# Parity criterion and the indices $(\nu_0;\nu_1\nu_2\nu_3)$

**Conventions.** A crystal of non-interacting electrons has primitive vectors $\mathbf a_j$ and reciprocal vectors $\mathbf b_j$ with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Time reversal $\Theta$ is antiunitary with $\Theta^2=-1$. Inversion $P$ is unitary with $P^2=1$ and $[P,\Theta]=0$. Both are symmetries. The $2N$ occupied bands are separated from the empty ones by a direct gap at every $\mathbf k$. Bloch states are periodic, $\psi_n(\mathbf k+\mathbf G)=\psi_n(\mathbf k)$, and orthonormal. The eight invariant momenta are

$$\Gamma_{\mathbf n}=\tfrac12(n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3),\qquad n_j\in\{0,1\}.$$

They satisfy $-\Gamma_{\mathbf n}=\Gamma_{\mathbf n}$ up to a reciprocal vector.

## Problem 1. One parity per Kramers pair

Show that the two members of a Kramers pair at $\Gamma_{\mathbf n}$ have equal parity. Why must a useful product take one member of each pair?

**Solution.** $P$ maps $\mathbf k$ to $-\mathbf k$, so at $\Gamma_{\mathbf n}$ it commutes with the Bloch Hamiltonian and the eigenstates can be chosen with $P\psi=\xi\psi$, $\xi=\pm1$. Since $\xi$ is real,

$$P\,\Theta\psi=\Theta P\psi=\xi\,\Theta\psi .$$

The partner $\Theta\psi$ is orthogonal to $\psi$ because $\Theta^2=-1$. The product of parities over all $2N$ states is therefore $\prod\xi^2=+1$ and carries no information. One member per pair gives the sign

$$\delta_{\mathbf n}=\prod_{m=1}^{N}\xi_{2m}(\Gamma_{\mathbf n}).$$

## Problem 2. From the Pfaffian to the parities

The Fu–Kane invariants are products of

$$\delta_{\mathbf n}=\frac{\sqrt{\det w(\Gamma_{\mathbf n})}}{\operatorname{Pf}w(\Gamma_{\mathbf n})},\qquad w_{mn}(\mathbf k)=\langle\psi_m(-\mathbf k)|\Theta\psi_n(\mathbf k)\rangle ,$$

with a smooth periodic frame of occupied states and a continuous branch of the root. Reduce this to the product of Problem 1.

**Solution.** Time reversal makes all Chern numbers vanish, so a smooth periodic frame exists on the three-dimensional Brillouin torus. Define

$$v_{mn}(\mathbf k)=\langle\psi_m(\mathbf k)|P\Theta\psi_n(\mathbf k)\rangle,\qquad s_{mn}(\mathbf k)=\langle\psi_m(-\mathbf k)|P\psi_n(\mathbf k)\rangle .$$

Both are unitary. Since $(P\Theta)^2=-1$, $v$ is antisymmetric at every $\mathbf k$.

*Step 1: fix the gauge.* A frame change $\psi\to\psi U$ gives $v\to U^\dagger vU^*$. The identity $\operatorname{Pf}(B^{T}AB)=\det B\,\operatorname{Pf}A$ then gives $\operatorname{Pf}v\to(\det U)^*\operatorname{Pf}v$. Multiply $\psi_1(\mathbf k)$ by the phase $\operatorname{Pf}v(\mathbf k)$, which is smooth and periodic. The new frame has $\operatorname{Pf}v=1$ everywhere.

*Step 2: the determinant of $w$.* Inserting $P^2=1$ gives $w=s\,v$. Since $P$ commutes with $P\Theta$,

$$v(\mathbf k)=s^\dagger(\mathbf k)\,v(-\mathbf k)\,s^*(\mathbf k).$$

Taking Pfaffians on both sides yields $1=(\det s)^*$. Hence $\det w=\det s\,(\operatorname{Pf}v)^2=1$ at every $\mathbf k$, and the continuous root can be set to $+1$ everywhere. The other branch multiplies all $\delta_{\mathbf n}$ by $-1$, which cancels in products of four or eight.

*Step 3: the Pfaffian at $\Gamma_{\mathbf n}$.* A constant unitary change of frame with unit determinant leaves $\operatorname{Pf}w(\Gamma_{\mathbf n})$ unchanged. Use it to pass to parity eigenstates at this point, ordered in pairs. Then $w_{mn}=\xi_m v_{mn}$, and $v_{mn}$ vanishes between opposite parities. With $D=\operatorname{diag}(\sqrt{\xi_m})$, using one root for each sign, this reads $w=DvD$. Therefore

$$\operatorname{Pf}w=\det D\,\operatorname{Pf}v=\prod_{m=1}^N\big(\sqrt{\xi_{2m}}\big)^2=\prod_{m=1}^N\xi_{2m}.$$

A sign equals its own inverse, so $\delta_{\mathbf n}=\prod_m\xi_{2m}(\Gamma_{\mathbf n})$.

## Problem 3. Strong and weak indices

Define

$$(-1)^{\nu_0}=\prod_{\text{all }\mathbf n}\delta_{\mathbf n},\qquad (-1)^{\nu_k}=\prod_{n_k=1}\delta_{\mathbf n}\quad(k=1,2,3).$$

(a) Relate $\nu_0$ to the two planes $n_k=0$ and $n_k=1$. (b) Show that the indices do not depend on which inversion centre is used.

**Solution.** (a) Each plane $n_k=0$ or $n_k=1$ is mapped to itself by $\mathbf k\to-\mathbf k$. It is a two-dimensional time-reversal-invariant insulator whose invariant is the product of its four signs. The two planes together contain all eight points, so

$$\prod_{n_k=0}\delta_{\mathbf n}=(-1)^{\nu_0+\nu_k}.$$

Thus $\nu_0=1$ means that the two parallel planes have different two-dimensional invariants, for each $k$.

(b) Combining $P$ with a lattice translation by $\mathbf R=\sum_j r_j\mathbf a_j$ gives inversion about a centre shifted by $\mathbf R/2$. At $\Gamma_{\mathbf n}$ the translation contributes the sign $(-1)^{\mathbf n\cdot\mathbf r}$ to every parity, hence

$$\delta_{\mathbf n}\to(-1)^{N\,\mathbf n\cdot\mathbf r}\,\delta_{\mathbf n}.$$

In the plane $n_1=1$ the exponents $\mathbf n\cdot\mathbf r$ add up to $4r_1+2r_2+2r_3$, which is even. The other two planes follow by permutation. Over all eight points the sum is $4(r_1+r_2+r_3)$, again even. Single signs $\delta_{\mathbf n}$ can change; the four indices cannot.

## Problem 4. A model that realises the classes

On a simple cubic lattice with unit spacing and unit hopping energy take

$$H(\mathbf k)=\tau_x(\sigma_x\sin k_1+\sigma_y\sin k_2+\sigma_z\sin k_3)+M(\mathbf k)\,\tau_z,$$

$$M(\mathbf k)=m-\cos k_1-\cos k_2-\cos k_3,\qquad P=\tau_z,\quad\Theta=i\sigma_yK .$$

$K$ is complex conjugation. Find the indices as a function of $m$, and check one plane by an integral that uses no parities.

**Solution.** The four matrices anticommute, so $E=\pm\sqrt{\sum_j\sin^2k_j+M^2}$, with each level doubly degenerate. The gap closes where all sines and $M$ vanish, that is, at invariant momenta with $M=0$.

At an invariant momentum with $p=n_1+n_2+n_3$,

$$H=M_p\,\tau_z,\qquad M_p=m-3+2p .$$

The occupied pair has energy $-|M_p|$ and parity $-\operatorname{sgn}M_p$. With one occupied pair, $\delta_p=-\operatorname{sgn}M_p$. There are 1, 3, 3, 1 points with $p=0,1,2,3$. The plane $n_k=1$ contains 1, 2, 1 points with $p=1,2,3$. Hence

$$(-1)^{\nu_0}=\delta_0\,\delta_1^3\,\delta_2^3\,\delta_3=\delta_0\delta_1\delta_2\delta_3,\qquad(-1)^{\nu_k}=\delta_1\,\delta_2^2\,\delta_3=\delta_1\delta_3 .$$

| range of $m$ | $\delta_0,\delta_1,\delta_2,\delta_3$ | $(\nu_0;\nu_1\nu_2\nu_3)$ |
|---|---|---|
| $m>3$ | $-,-,-,-$ | $(0;000)$ |
| $1<m<3$ | $+,-,-,-$ | $(1;000)$ |
| $-1<m<1$ | $+,+,-,-$ | $(0;111)$ |
| $-3<m<-1$ | $+,+,+,-$ | $(1;111)$ |
| $m<-3$ | $+,+,+,+$ | $(0;000)$ |

*Check on the plane $k_3=\pi$.* There $\sin k_3=0$ and $\tau_z\sigma_z$ commutes with $H$. Time reversal exchanges its two eigenspaces. In the space $\tau_z\sigma_z=+1$ the Hamiltonian is $\mathbf d\cdot\boldsymbol{\sigma}'$, where $\boldsymbol\sigma'$ are Pauli matrices and

$$\mathbf d=(\sin k_1,\ \sin k_2,\ M),\qquad M=m+1-\cos k_1-\cos k_2 .$$

The Chern number of its occupied band is, up to a sign convention, the winding number

$$W=\frac1{4\pi}\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\frac{-\sin^2k_1\cos k_2-\sin^2k_2\cos k_1+M\cos k_1\cos k_2}{|\mathbf d|^3}\,dk_1dk_2 .$$

For two blocks exchanged by $\Theta$, the two-dimensional invariant is $W$ modulo 2. Counting the points where $\mathbf d$ points along $+z$ gives

$$W=\sum_{M>0}\cos k_1\cos k_2 ,$$

summed over the invariant momenta of the plane with $M>0$. Each term is $\pm1$, so $W$ has the parity of the number of points with $M>0$. These are the points with $\delta=-1$. Therefore $(-1)^W=\prod\delta=(-1)^{\nu_3}$. At $m=-2$ the point $(\pi,\pi)$ alone has $M>0$, so $W=1$ and $\nu_3=1$, in agreement with the table.

## Problem 5. Surface Fermi contour

A surface preserves time reversal and lattice periodicity along itself. The Fermi energy lies in a full bulk gap and away from the surface levels at the four surface invariant momenta $\Lambda_a$. Show that $\nu_0=1$ forces an odd number of the $\Lambda_a$ to be enclosed by the surface Fermi contour.

**Solution.** Two bulk invariant momenta project onto each $\Lambda_a$. Let $\pi_a$ be the product of their two signs.

The line through $\Lambda_a$ and $\Lambda_b$, together with the surface normal, spans a time-reversal-invariant plane of the bulk zone. This plane contains the four bulk points above $\Lambda_a$ and $\Lambda_b$, so its two-dimensional invariant is given by $\pi_a\pi_b$. By the bulk–boundary correspondence for two-dimensional time-reversal-invariant insulators, the number $N_{ab}$ of Fermi crossings between $\Lambda_a$ and $\Lambda_b$ obeys

$$(-1)^{N_{ab}}=\pi_a\pi_b .$$

The contour is symmetric under $\mathbf k\to-\mathbf k$. The segment from $\Lambda_b$ on to the next copy of $\Lambda_a$ therefore has the same number of crossings as the first one. A full period has an even number, and the contour divides the surface zone consistently into two regions, inside and outside.

Put $c_a=-1$ inside and $c_a=+1$ outside. Then $c_ac_b=(-1)^{N_{ab}}=\pi_a\pi_b$, so $c_a=c\,\pi_a$ with a common sign $c$. Multiplying over the four points removes $c$:

$$\prod_{a=1}^4c_a=\prod_{a=1}^4\pi_a=\prod_{\text{all }\mathbf n}\delta_{\mathbf n}=(-1)^{\nu_0}.$$

The number enclosed is odd for $\nu_0=1$ and even for $\nu_0=0$. Because there are four points, exchanging the names inside and outside does not alter this parity. A surface level at an enclosed $\Lambda_a$ is a Kramers doublet. Where it splits linearly in $\mathbf k$, it is a surface Dirac point.

## Problem 6. The surface state of the model

Cut the model of Problem 4 so that sites $j\ge1$ along direction 3 remain, with $\psi_0=0$. Find the surface band and compare it with Problem 5.

**Solution.** Let $\mu=m-\cos k_1-\cos k_2$. Along direction 3, $\sin k_3$ becomes $(\psi_{j+1}-\psi_{j-1})/2i$ and $\cos k_3$ becomes $(\psi_{j+1}+\psi_{j-1})/2$. Require that the part of $H$ containing $k_3$ and $\mu$ annihilates $\psi$, and multiply by $\tau_z$:

$$\tau_y\sigma_z\,\frac{\psi_{j+1}-\psi_{j-1}}2+\mu\psi_j-\frac{\psi_{j+1}+\psi_{j-1}}2=0 .$$

For $\tau_y\sigma_z=+1$ this gives $\psi_{j-1}=\mu\psi_j$, and $\psi_0=0$ makes every amplitude vanish. For $\tau_y\sigma_z=-1$ it gives

$$\psi_{j+1}=\mu\,\psi_j ,$$

which is normalisable for $|\mu|<1$.

The remaining part of $H$ is $\tau_x\sigma_x\sin k_1+\tau_x\sigma_y\sin k_2$. It commutes with $\tau_y\sigma_z$, so it acts within the two-dimensional surface space. Its two matrices anticommute, hence

$$E=\pm\sqrt{\sin^2k_1+\sin^2k_2}\qquad\text{where }|\mu(k_1,k_2)|<1 .$$

At a surface invariant momentum $E=0$, and the splitting around it is linear: a Dirac point.

The two bulk masses above $\Lambda_a$ are $\mu-1$ and $\mu+1$. They have opposite signs precisely when $|\mu|<1$, that is, when $\pi_a=-1$. The values of $\mu$ at the four $\Lambda_a$ are $m-2$, $m$, $m$, $m+2$. This gives:

- $1<m<3$: one Dirac point, at $(0,0)$;
- $-1<m<1$: two, at $(\pi,0)$ and $(0,\pi)$;
- $-3<m<-1$: one, at $(\pi,\pi)$;
- $|m|>3$: none.

The number is odd exactly in the ranges with $\nu_0=1$.

For example, take $m=-2$ and $(k_1,k_2)=(\pi+q_1,\pi+q_2)$ with $q_1=$ 0.3 and $q_2=$ 0.2. Then $\mu=$ −0.0646 and the upper surface level lies at $E=$ 0.356 in units of the hopping energy.

The energy $E$ of the two surface levels is plotted against $q_1$ for $m=-2$ and $q_2=0$, together with the edges of the bulk bands, which are the extrema over $k_3$ at each $q_1$. The surface levels cross linearly at $q_1=0$, the Dirac point at $(\pi,\pi)$, and span the bulk gap, reaching the bulk edges as $|q_1|$ approaches $\pi/2$, where $|\mu|=1$.

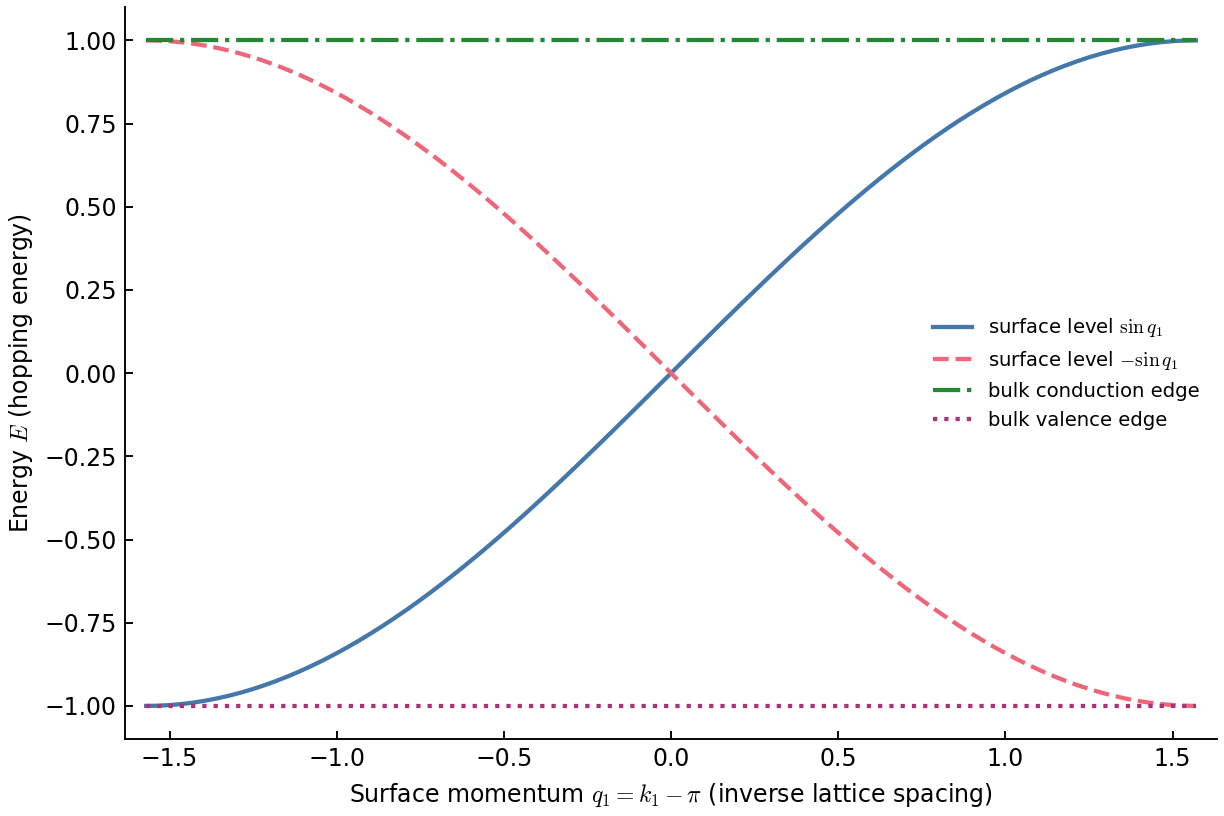

## Problem 7. Bi against Sb and Bi$_{1-x}$Sb$_x$

Given are the indices $(0;000)$ for Bi and $(1;111)$ for Sb, in a rhombohedral basis whose threefold rotation permutes $\mathbf b_1,\mathbf b_2,\mathbf b_3$. (a) What do the indices say about the parity products? (b) Classify the alloy with $x=$ 0.1 in a model of band inversion. (c) Compare the (111) surfaces.

**Solution.** (a) The threefold rotation groups the eight points into four sets:

| set | $(n_1n_2n_3)$ | sign |
|---|---|---|
| $\Gamma$ | 000 | $g$ |
| $L$ | 100, 010, 001 | $l$ |
| $X$ | 110, 101, 011 | $x_X$ |
| $T$ | 111 | $t$ |

Counting as in Problem 4,

$$(-1)^{\nu_0}=g\,l^3x_X^3\,t=g\,l\,x_X\,t,\qquad(-1)^{\nu_k}=l\,x_X^2\,t=l\,t .$$

For Bi both products are $+1$, so $l=t$ and $x_X=g$. For Sb both are $-1$, so $l=-t$ and again $x_X=g$. The distinction between the two elements is the sign of $lt$: relative to Bi, the product of the signs at $L$ and $T$ is reversed.

(b) The indices leave open whether $l$ or $t$ changes. The model assumes a change at $L$. It describes the alloy by an averaged periodic Hamiltonian that keeps inversion, time reversal and the threefold axis, and it assumes that the direct gap stays open away from $L$. At each $L$ point the two pairs next to the gap have opposite parities and energies $\pm M_L$ about their mean, with

$$M_L(x)=M_0\left(1-\frac{x}{x_c}\right),$$

where $M_0=$ 10 meV and $x_c=$ 0.05 are assumed parameters. Opposite parities forbid coupling at $L$, so the levels cross at $x=x_c$. One occupied pair is replaced by a pair of opposite parity, and $l\to-l$ at all three $L$ points.

At $x=$ 0.1 the model gives $M_L=$ −10 meV and a direct gap at $L$ of $2|M_L|=$ 20 meV. The sign of $M_L$ is reversed relative to $x=0$. Three reversed signs change $\nu_0$, since three is odd. Each plane $n_k=1$ contains one $L$ point, so each $\nu_k$ changes as well:

$$(0;000)\ \longrightarrow\ (1;111).$$

$M_L$ keeps its reversed sign for all $x>x_c$ up to $x=1$, so the model puts the alloy and Sb in the same class, as the given index of Sb requires.

A representative set of signs, with $g=t=-1$ assumed, is:

| | $\Gamma$ | $L$ (three) | $X$ (three) | $T$ | indices |
|---|---|---|---|---|---|
| Bi | $-$ | $-$ | $-$ | $-$ | $(0;000)$ |
| Sb and the alloy | $-$ | $+$ | $-$ | $-$ | $(1;111)$ |

(c) If conduction and valence bands overlap in energy at different $\mathbf k$, subtract from $H(\mathbf k)$ the energy midway between the highest occupied and lowest empty band at that $\mathbf k$. This function is continuous, periodic and even in $\mathbf k$. Its subtraction leaves eigenstates, parities and symmetries unchanged and turns the direct gap into a full gap. Problem 5 then applies to the Hamiltonian so obtained.

The (111) surface normal is along $\mathbf b_1+\mathbf b_2+\mathbf b_3$. Bulk points that differ by half this vector project onto the same surface point. Thus $\Gamma$ and $T$ project onto $\bar\Gamma$, and each $L$ pairs with one $X$ above one of three points $\bar M$:

$$\pi_{\bar\Gamma}=g\,t,\qquad\pi_{\bar M}=l\,x_X=l\,g .$$

- **Bi:** $l=t$ gives $\pi_{\bar\Gamma}=\pi_{\bar M}$. The number of Fermi crossings between any two surface invariant momenta is even. The contour encloses none or all four of them.
- **Sb and the alloy:** $l=-t$ gives $\pi_{\bar\Gamma}=-\pi_{\bar M}$. Every line from $\bar\Gamma$ to an $\bar M$ crosses the contour an odd number of times, and every line between two $\bar M$ an even number. The contour separates $\bar\Gamma$ from the three $\bar M$ and encloses one or three invariant momenta, an odd number in either case.

The result $\nu_0=1$ thus fixes the odd count, while the individual signs $\pi_a$ fix which surface momenta the contour separates.